# Three sites on a ring: the high-field hopping current of oxygen vacancies in SrTiO$_3$

I want a small model in which the Mott-Gurney current follows without approximation from the hopping rates. One vacancy on three equivalent sites is enough. Two sites on a ring would not show the direction of a hop in the rate matrix, because a forward and a backward hop then end on the same site.

## Premises

In cubic SrTiO$_3$ the oxygen sites form straight rows along $\langle 110\rangle$ with spacing $a=a_\mathrm{lat}/\sqrt2$. With $a_\mathrm{lat}=$ 3.905 Å (compiled value, Zhang 2017) this gives $a=$ 2.76 Å. I confine the vacancy to one such row and put the field $E$ along it.

- The vacancy charge is $q=ze$ with $e>0$ and the assumed charge number $z=$ 2. Forward means along $E$.
- $E$ is the mean field along the row, so a forward hop lowers the electrostatic energy by $qaE$.
- The barrier $W$ is symmetric and its top stays midway between the sites. The field lowers it by $qaE/2$ for a forward hop and raises it by the same amount for a backward hop.
- $\nu$ is the attempt frequency per direction, independent of $E$. Hops are independent thermal events at temperature $T$.

With

$$x=\frac{qaE}{2kT},\qquad w_0=\nu e^{-W/kT},$$

the two rates are $w_\pm=w_0e^{\pm x}$.

I number the sites modulo 3. A step from site 3 to site 1 continues into the next period of the row, so the field does work $qaE$ on that step as well.

## Closed solution

The occupation probabilities obey $\dot P=MP$ with

$$M=\begin{pmatrix}-(w_++w_-)&w_-&w_+\\ w_+&-(w_++w_-)&w_-\\ w_-&w_+&-(w_++w_-)\end{pmatrix}.$$

Plane waves on the ring diagonalise $M$. The eigenvalues are $0$ and $-\Gamma\pm i\Omega$, where

$$\Gamma=\tfrac32(w_++w_-)=3w_0\cosh x,\qquad \Omega=\tfrac{\sqrt3}{2}(w_+-w_-)=\sqrt3\,w_0\sinh x .$$

If the vacancy starts on site 1, the probability of finding it $j$ sites further forward, with $j=0,1,2$, is

$$P_j(t)=\frac13+\frac23e^{-\Gamma t}\cos\!\left(\Omega t-\frac{2\pi j}{3}\right).$$

Since $\Gamma>0$, the distribution tends to $1/3$ on each site. The net number of forward hops per unit time through one bond is then

$$\phi=\tfrac13(w_+-w_-)=\tfrac23w_0\sinh x .$$

Let each row occupy a cross-section $A$. One vacancy per length $3a$ means a density $c=1/(3aA)$. The current density is $J=q\phi/A$, and eliminating $A$ gives

$$\boxed{J=2qca\,\nu\,e^{-W/kT}\sinh\frac{qaE}{2kT}}$$

The ring length has dropped out. The same current is also contained in the spectrum: $J=2qca\,\Omega/\sqrt3$. The field-odd part of the rates drives the rotation $\Omega$, and the field-even part sets the damping $\Gamma$.

## Comparison with the infinite row

I now unfold the ring. On an infinite row the generating function of the displacement $n$ is

$$\sum_n p_n(t)z^n=\exp\!\left[w_0t\left(e^xz+e^{-x}z^{-1}-2\cosh x\right)\right].$$

Expanding it in modified Bessel functions gives

$$p_n(t)=e^{-2w_0t\cosh x}\,e^{nx}\,I_n(2w_0t).$$

The derivative at $z=1$ is the mean displacement in units of $a$:

$$\langle n\rangle=2w_0t\sinh x .$$

The drift velocity is therefore $v=2aw_0\sinh x$, and $J=qcv$ is the boxed result for independent ions of density $c$. Adding the probabilities of all displacements that differ by multiples of 3 returns the ring solution, $P_j=\sum_k p_{j+3k}$. The three-site model is thus the infinite row with positions read modulo 3.

## What a second vacancy changes

The word "independent" matters, and the ring shows why. I put two vacancies on the three sites, forbid double occupation and leave out any other interaction. One site remains filled by oxygen. The vacancy behind it can hop forward with rate $w_+$, and the vacancy ahead of it can hop backward with rate $w_-$.

The filled site therefore performs the same walk in reverse and is again uniformly distributed. The vacancy flux through a bond is still $(w_+-w_-)/3$, while the density has doubled to $c_2=2/(3aA)$. Hence

$$J_2=\tfrac12\left[2qc_2a\,w_0\sinh x\right].$$

Blocking halves the current per vacancy. The boxed formula with the full density $c$ needs vacancies that do not block one another, which a single vacancy per ring satisfies.

## Numbers at the set field

I take $T=$ 300 K and $E=$ 0.1 MV/cm. The remaining parameters are assumed: $W=$ 0.6 eV, $\nu=$ 10¹³ s$^{-1}$ and $c=$ 10¹⁹ cm$^{-3}$. The currents below belong to this model. The density corresponds to one row per $A=$ 121 nm$^2$.

The energy gained per forward hop is $qaE=$ 5.52 meV, against $2kT=$ 51.7 meV. This gives

- $x=$ 0.107 and $w_0=$ 833 s$^{-1}$;
- a relaxation time $1/\Gamma=$ 0.398 ms;
- a mean drift time per site $a/v=$ 5.61 ms;
- a current density $J=$ 1.58 × 10⁻⁵ A/cm$^2$.

The ring forgets its starting site sooner than the vacancy drifts by one spacing.

## Ohmic and exponential regimes

For $x\ll1$, $\sinh x\to x$ and

$$J_\mathrm{ohm}=\frac{q^2a^2c\,w_0}{kT}E .$$

For $x\gg1$, $\sinh x\to e^x/2$ and

$$J_\mathrm{exp}=qca\,w_0\,e^{qaE/2kT}.$$

The ratios to the full result follow directly:

$$\frac{J}{J_\mathrm{ohm}}=\frac{\sinh x}{x},\qquad \frac{J}{J_\mathrm{exp}}=1-e^{-2x}.$$

The crossover scale $x=1$ lies at $E_c=2kT/(qa)=$ 0.936 MV/cm. There the first ratio is 1.18 and the second is 0.865, so the change of regime is gradual.

At which fields can the ohmic or the exponential law stand in for the full current? The plot shows all three against $E$ at $T=$ 300 K, with $z=$ 2, $W=$ 0.6 eV, $\nu=$ 10¹³ s$^{-1}$ and $c=$ 10¹⁹ cm$^{-3}$ held fixed. The full current follows the ohmic line well below $E_c$ and the exponential curve well above it, and around $E_c$ it runs between the two.

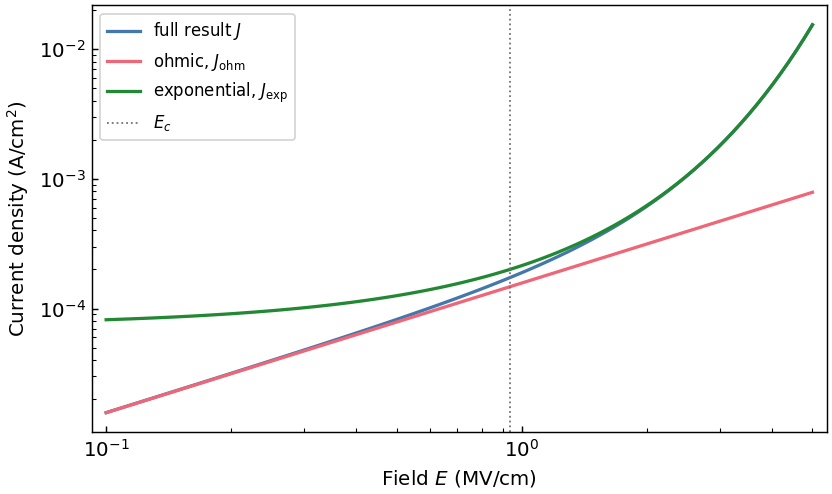

I keep all parameters and raise the field:

| $E$ (MV/cm) | $x$ | $J$ (A/cm$^2$) | $J/J_\mathrm{ohm}$ | $J/J_\mathrm{exp}$ |
|---|---|---|---|---|
| 0.100 | 0.107 | 1.58 × 10⁻⁵ | 1.00 | 0.192 |
| 1 | 1.07 | 1.89 × 10⁻⁴ | 1.20 | 0.882 |
| 5 | 5.34 | 0.0154 | 19.5 | 1.00 |

In all three rows $qaE/2<W$, so the forward barrier remains positive. At the set field the current exceeds its ohmic value by 0.190 %. For this hop length, charge and temperature, vacancy drift at 0.1 MV/cm is ohmic to within one percent. That conclusion does not depend on the assumed $W$, $\nu$ or $c$, since all three cancel in $J/J_\mathrm{ohm}$.